# Trap-limited hydrogen removal from a nitrided oxide

## Result and premises

A nitrided oxide film occupies $0<x<L$, with the silicon interface at $x=0$ and the free surface at $x=L$. Let $c(x,t)$ be the mobile and $s(x,t)$ the trapped hydrogen, both in atoms per volume, and let $h=c+s$. The premises are:

1. Mobile hydrogen moves as single atoms along $x$ with constant diffusivity $D$. The traps are immobile, have uniform density $N_t$ and hold one atom each.
2. Trapping is dilute, $s\ll N_t$. Capture then has the rate $\kappa N_t c$ and release the rate $\nu s$, with constant $\kappa$ and $\nu$. Their balance defines $R=\kappa N_t/\nu$, the trapped-to-mobile ratio at local equilibrium.
3. Exchange is fast: $\nu\to\infty$ at fixed $R$.
4. The silicon interface blocks hydrogen, $\partial c/\partial x=0$ at $x=0$. The ambient removes it at the surface, $c=0$ at $x=L$ for $t>0$.
5. At $t=0$ the hydrogen is uniform and locally equilibrated, $s=Rc$.

The fraction of the initial hydrogen, mobile and trapped together, that remains after time $t$ is

$$F(t)=\sum_{n=0}^{\infty}\frac{8}{\pi^2(2n+1)^2}\exp\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2(1+R)}\right].$$

Problems 1 to 3 prove this formula. Problems 4 and 5 give its short-time and long-time forms with error bounds, Problem 6 adds the temperature, and Problem 7 treats an argon anneal.

## Problem 1. Trapping divides the diffusivity by $1+R$

**Statement.** Premises 1 and 2 give

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-\nu Rc+\nu s,\qquad \frac{\partial s}{\partial t}=\nu Rc-\nu s .$$

Take a profile proportional to $\cos qx$ with $q>0$, equilibrated at $t=0$. Set $g=Dq^2$ and $\lambda_0=g/(1+R)$. Show that its total amplitude $H(t)$ is

$$\frac{H(t)}{H(0)}=\frac{(\lambda_+-\lambda_0)e^{-\lambda_-t}+(\lambda_0-\lambda_-)e^{-\lambda_+t}}{\lambda_+-\lambda_-},$$

where $\lambda_\pm$ are the roots of $P(\lambda)=\lambda^2-[\nu(1+R)+g]\lambda+\nu g$. Show that this ratio tends to $e^{-\lambda_0t}$ for fast exchange, so that $h$ diffuses with

$$D_{\rm eff}=\frac{D}{1+R}.$$

**Solution.** Let $C$ and $S$ be the amplitudes of $c$ and $s$. They obey

$$\dot C=-(g+\nu R)C+\nu S,\qquad \dot S=\nu RC-\nu S .$$

A solution proportional to $e^{-\lambda t}$ requires

$$(g+\nu R-\lambda)(\nu-\lambda)-\nu^2R=0,$$

which is $P(\lambda)=0$. Insertion of $\lambda_0$, with $g=(1+R)\lambda_0$, gives

$$P(\lambda_0)=\lambda_0^2-g\lambda_0=-R\lambda_0^2 .$$

For $R>0$ this is negative, while $P(0)=\nu g$ is positive. The roots are therefore real and ordered as $0<\lambda_-<\lambda_0<\lambda_+$.

The sum of the two amplitude equations is $\dot H=-gC$. Initial equilibrium means $C(0)=H(0)/(1+R)$, hence $\dot H(0)=-\lambda_0H(0)$. The stated combination of exponentials has this initial slope and the initial value $H(0)$, which fix both coefficients.

The root sum is $\lambda_++\lambda_-=\nu(1+R)+g$. Since $0<\lambda_-<\lambda_0$, division by $\nu$ shows that $\lambda_+/\nu\to1+R$ as $\nu\to\infty$. The root product then gives

$$\lambda_-=\frac{\nu g}{\lambda_+}\to\frac{g}{1+R}=\lambda_0 .$$

The weight of the slow exponential tends to 1 and that of the fast one to 0. The limiting decay rate $\lambda_0=D_{\rm eff}q^2$ belongs to the diffusion equation with diffusivity $D_{\rm eff}$. For $R=0$ the mobile equation gives the same statement directly.

The factorised form $P(\lambda_0)=(\lambda_0-\lambda_-)(\lambda_0-\lambda_+)$ also supplies the relative change of the slow rate at finite $\nu$:

$$\frac{\lambda_0-\lambda_-}{\lambda_0}=\frac{R\lambda_0}{\lambda_+-\lambda_0}\simeq\frac{R}{1+R}\,\frac{\lambda_0}{\nu}.$$

The last form is the leading term for large $\nu$. Fast exchange for a given profile thus means that release from a trap is fast compared with the decay of that profile.

## Problem 2. Profiles allowed by the two boundaries

**Statement.** Show that the boundary conditions select

$$\cos q_nx,\qquad q_n=\frac{(2n+1)\pi}{2L},\qquad n=0,1,2,\ldots,$$

and that the uniform profile has the expansion

$$1=\sum_{n=0}^{\infty}a_n\cos q_nx,\qquad a_n=\frac{4(-1)^n}{\pi(2n+1)},$$

which converges in the mean-square sense on $0<x<L$.

**Solution.** A separated profile $X(x)$ satisfies $X''=-q^2X$ with $X'(0)=0$ and $X(L)=0$. For $q^2>0$ the first condition leaves $X\propto\cos qx$, and the second requires $\cos qL=0$. This gives the listed $q_n$. For $q^2=0$ the first condition leaves a constant, and for $q^2<0$ it leaves a hyperbolic cosine. Neither can vanish at $L$ without vanishing everywhere.

This is a regular Sturm–Liouville problem. Its eigenfunctions are orthogonal and complete in the mean-square sense. Their norm is

$$\int_0^L\cos^2q_nx\,dx=\frac L2+\frac{\sin2q_nL}{4q_n}=\frac L2,$$

because $2q_nL$ is an integer multiple of $\pi$. Projection of the uniform profile gives

$$a_n=\frac2L\int_0^L\cos q_nx\,dx=\frac{2\sin q_nL}{q_nL}=\frac{2(-1)^n}{q_nL}.$$

Insertion of $q_nL=(2n+1)\pi/2$ yields the stated coefficient.

## Problem 3. The retained fraction

**Statement.** Combine Problems 1 and 2 to obtain the series for $F(t)$, and show that its weights $w_n=8/[\pi^2(2n+1)^2]$ add up to 1.

**Solution.** Let $h_0$ be the initial total concentration. With fast exchange each profile decays at the rate $D_{\rm eff}q_n^2$, so

$$h(x,t)=h_0\sum_{n=0}^{\infty}a_n\cos(q_nx)\,e^{-D_{\rm eff}q_n^2t}.$$

The retained fraction is the spatial average of $h/h_0$. The average of $\cos q_nx$ is $(-1)^n/(q_nL)$, and the weight of each exponential is

$$w_n=a_n\frac{(-1)^n}{q_nL}=\frac{2}{(q_nL)^2}=\frac{8}{\pi^2(2n+1)^2}.$$

The exponent is

$$D_{\rm eff}q_n^2t=\frac{(2n+1)^2\pi^2Dt}{4L^2(1+R)},$$

which completes the formula.

Parseval's theorem for the uniform profile reads

$$1=\frac1L\int_0^L1^2\,dx=\sum_{n=0}^{\infty}\frac{a_n^2}{2}=\sum_{n=0}^{\infty}\frac{2}{(q_nL)^2}=\sum_{n=0}^{\infty}w_n .$$

Hence $F(0)=1$.

The fast-exchange limit may be taken inside the sum. At finite $\nu$ the exponential in term $n$ is replaced by the ratio $H(t)/H(0)$ of Problem 1 with $q=q_n$. Its two weights are non-negative and add up to 1, so the ratio lies between 0 and 1. The terms are therefore bounded by the summable $w_n$, and dominated convergence permits the termwise limit.

## Problem 4. Short anneals

**Statement.** Define the dimensionless time

$$\tau=\frac{Dt}{L^2(1+R)} .$$

Show that

$$F=1-2\sqrt{\frac{\tau}{\pi}}+E,\qquad 0<E<4\sqrt{\frac{\tau}{\pi}}\,e^{-1/\tau}\qquad(\tau>0).$$

**Solution.** For $\tau>0$ the series may be differentiated term by term:

$$\frac{dF}{d\tau}=-2\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2\tau/4}
=-\sum_{n=-\infty}^{\infty}e^{-\pi^2\tau(n+1/2)^2}.$$

Poisson's summation formula replaces the last sum by the sum of the Fourier transforms of its Gaussian. The shift by one half supplies the factor $(-1)^m$:

$$\frac{dF}{d\tau}=-\frac{1}{\sqrt{\pi\tau}}\left[1+2\sum_{m=1}^{\infty}(-1)^me^{-m^2/\tau}\right].$$

Integration from 0, where $F=1$, gives the first two terms of the statement and

$$E=2\int_0^\tau\frac{du}{\sqrt{\pi u}}\sum_{m=1}^{\infty}(-1)^{m+1}e^{-m^2/u}.$$

The sum alternates in sign and its terms decrease in magnitude. It therefore lies between 0 and its first term $e^{-1/u}$, which for $u<\tau$ is smaller than $e^{-1/\tau}$. The remaining integral of $2/\sqrt{\pi u}$ equals $4\sqrt{\tau/\pi}$, and this proves the bound.

In the original variables the lost fraction is, to this order,

$$1-F\simeq\frac{2}{L}\sqrt{\frac{Dt}{\pi(1+R)}} .$$

The lost amount per area is $h_0L(1-F)$. Its leading term does not contain $L$.

## Problem 5. Long anneals and the time to a target

**Statement.** Let $F_1=(8/\pi^2)e^{-\pi^2\tau/4}$ be the first term of the series. Show that for $\tau>0$

$$F_1<F\le F_1\left[1+\left(\frac{\pi^2}{8}-1\right)e^{-2\pi^2\tau}\right].$$

Show that the time at which $F$ falls to a target $f<8/\pi^2$ is bounded from below by

$$t_1(f)=\frac{4L^2(1+R)}{\pi^2D}\ln\frac{8}{\pi^2f},$$

and that the mean residence time of the hydrogen is

$$\bar t=\frac{L^2(1+R)}{3D}.$$

**Solution.** All terms are positive, so $F>F_1$. For $n\ge1$, division of term $n$ by the first term gives

$$\frac{1}{(2n+1)^2}\exp\left\{-\frac{[(2n+1)^2-1]\pi^2\tau}{4}\right\}\le\frac{e^{-2\pi^2\tau}}{(2n+1)^2},$$

because $(2n+1)^2-1\ge8$. The weights add up to 1, so $\sum_{n\ge1}(2n+1)^{-2}=\pi^2/8-1$. This proves the upper bound.

The full series for $F$ is compared here with the short-time form $1-2\sqrt{\tau/\pi}$ of Problem 4 and with the first term $F_1$, all as functions of $\tau$, so that no values of $L$, $D$ or $R$ need to be fixed. The short-time form follows the series at small $\tau$ but later falls below it and becomes negative, whereas $F_1$ starts too low and merges with the series as $\tau$ grows. Between these two ranges both approximations lie close to the full result.

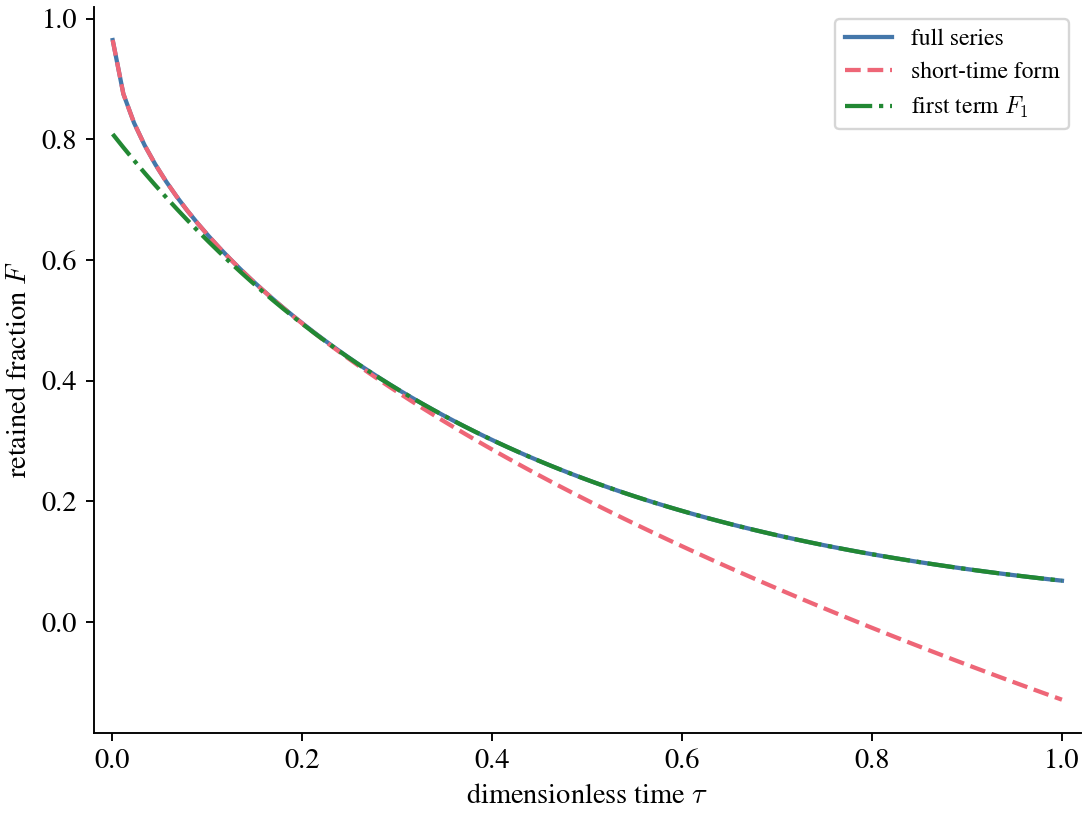

The equation $F_1=f$ has the solution $t_1(f)$. At that time $F>f$, and $F$ decreases with time, so the target is reached later than $t_1(f)$. The upper bound shows that the relative excess of $F$ over $f$ at $t_1(f)$ is at most $(\pi^2/8-1)e^{-2\pi^2\tau_1}$, where $\tau_1$ is the dimensionless form of $t_1(f)$.

The fraction that leaves between $t$ and $t+dt$ is $-(dF/dt)\,dt$. Integration by parts turns its mean time into

$$\bar t=\int_0^\infty F\,dt=\frac{L^2(1+R)}{D}\sum_{n=0}^{\infty}\frac{32}{\pi^4(2n+1)^4}.$$

With $\sum_{n\ge0}(2n+1)^{-4}=\pi^4/96$ the sum equals $1/3$. Both times grow as $L^2$ and as $1+R$.

## Problem 6. Temperature

**Statement.** Let mobile hydrogen occupy sites of density $N_L$, and let a trap lower its energy by $E_b$. Take both kinds of site as dilutely occupied, with equal internal partition functions. Let $D=D_0e^{-E_m/k_BT}$, with $D_0$, $E_m$ and $E_b$ independent of temperature. Show that

$$R=\frac{N_t}{N_L}e^{E_b/k_BT}$$

and that the apparent activation energy of $D_{\rm eff}$ is

$$E_{\rm app}=E_m+\frac{R}{1+R}E_b .$$

**Solution.** At local equilibrium the Boltzmann distribution relates the occupation probabilities of a trap and a mobile site:

$$\frac{s/N_t}{c/N_L}=e^{E_b/k_BT}.$$

Solving for $s/c$ gives $R$.

Set $\beta=1/(k_BT)$. The apparent activation energy is

$$E_{\rm app}=-\frac{d\ln D_{\rm eff}}{d\beta}=E_m+\frac{d\ln(1+R)}{d\beta}.$$

Since $dR/d\beta=E_bR$, the second term is $E_bR/(1+R)$. It tends to 0 for $R\to0$ and to $E_b$ for $R\to\infty$.

## Problem 7. Argon annealing of a nitrided oxide

**Statement.** A nitrided oxide of thickness 50 nm is annealed at 900 °C in hydrogen-free argon. Find the retained fraction after 300 s and after 1800 s, and the time at which the fraction 0.01 remains. The film is a model system with these assumed parameters:

| Assumed quantity | Value |
|---|---|
| Diffusivity prefactor $D_0$ | 5 × 10⁻⁴ cm²/s |
| Migration energy $E_m$ | 0.5 eV |
| Trap binding energy $E_b$ | 2.2 eV |
| Trap density $N_t$ | 10²¹ cm⁻³ |
| Density of mobile sites $N_L$ | 10²² cm⁻³ |
| Initial total hydrogen $h_0$ | 10¹⁹ cm⁻³ |
| Attempt frequency of release $\nu_0$ | 10¹³ s⁻¹ |

Release is assumed to cross the barrier $E_b+E_m$, so $\nu=\nu_0e^{-(E_b+E_m)/k_BT}$. The surface is assumed to hold $c=0$ and the silicon interface to block hydrogen.

**Answer.** The model gives:

| Quantity | Value |
|---|---|
| Retained fraction after 300 s | 0.562 |
| Retained fraction after 1800 s | 0.0866 |
| Time to the retained fraction 0.01 | 3540 s |
| Mean residence time | 662 s |

**Solution.** With 0 °C at 273.15 K, the absolute temperature is 1173.15 K. Problem 6 gives $D=$ 3.56 × 10⁻⁶ cm²/s and $R=$ 2.83 × 10⁸. The effective diffusivity is therefore $D_{\rm eff}=$ 1.26 × 10⁻¹⁴ cm²/s, with an apparent activation energy of 2.70 eV.

*The shorter anneal.* Here $\tau=$ 0.151. The short-time form of Problem 4 gives 0.5615, and its error is positive and smaller than 0.0012. The full series gives 0.5615, inside this interval.

*The longer anneal.* Here $\tau=$ 0.906. The first term of the series gives 0.08662, and the bound of Problem 5 limits its relative error to 4.0 × 10⁻⁹.

*The target.* The one-term formula gives $t_1=$ 3540 s. The root of the full series agrees with it within a relative tolerance of one part in a million.

**Check of the premises.** By the maximum principle for diffusion, $h$ does not exceed $h_0$. The trap occupation $s/N_t$ then stays below $h_0/N_t=$ 0.0100.

The release rate is $\nu=$ 25.2 s⁻¹, while the slowest profile decays at 0.00124 s⁻¹. The leading relative change of that decay rate by finite exchange is 4.9 × 10⁻⁵. The finite-rate expression of Problem 1, summed over $n=0$ to 10, changes the retained fraction by a relative amount of 2.7 × 10⁻⁵ after 300 s and 1.1 × 10⁻⁴ after 1800 s.

**Dependence on the binding energy.** At fixed $L$ and $D$, every time to a given retained fraction is proportional to $1+R$. An increase of $E_b$ by 0.1 eV multiplies these times by

$$\frac{1+R\,e^{\Delta E_b/k_BT}}{1+R},$$

which is 2.69 here. The computed times are thus results of the assumed trap model, and a different binding energy rescales them by this factor.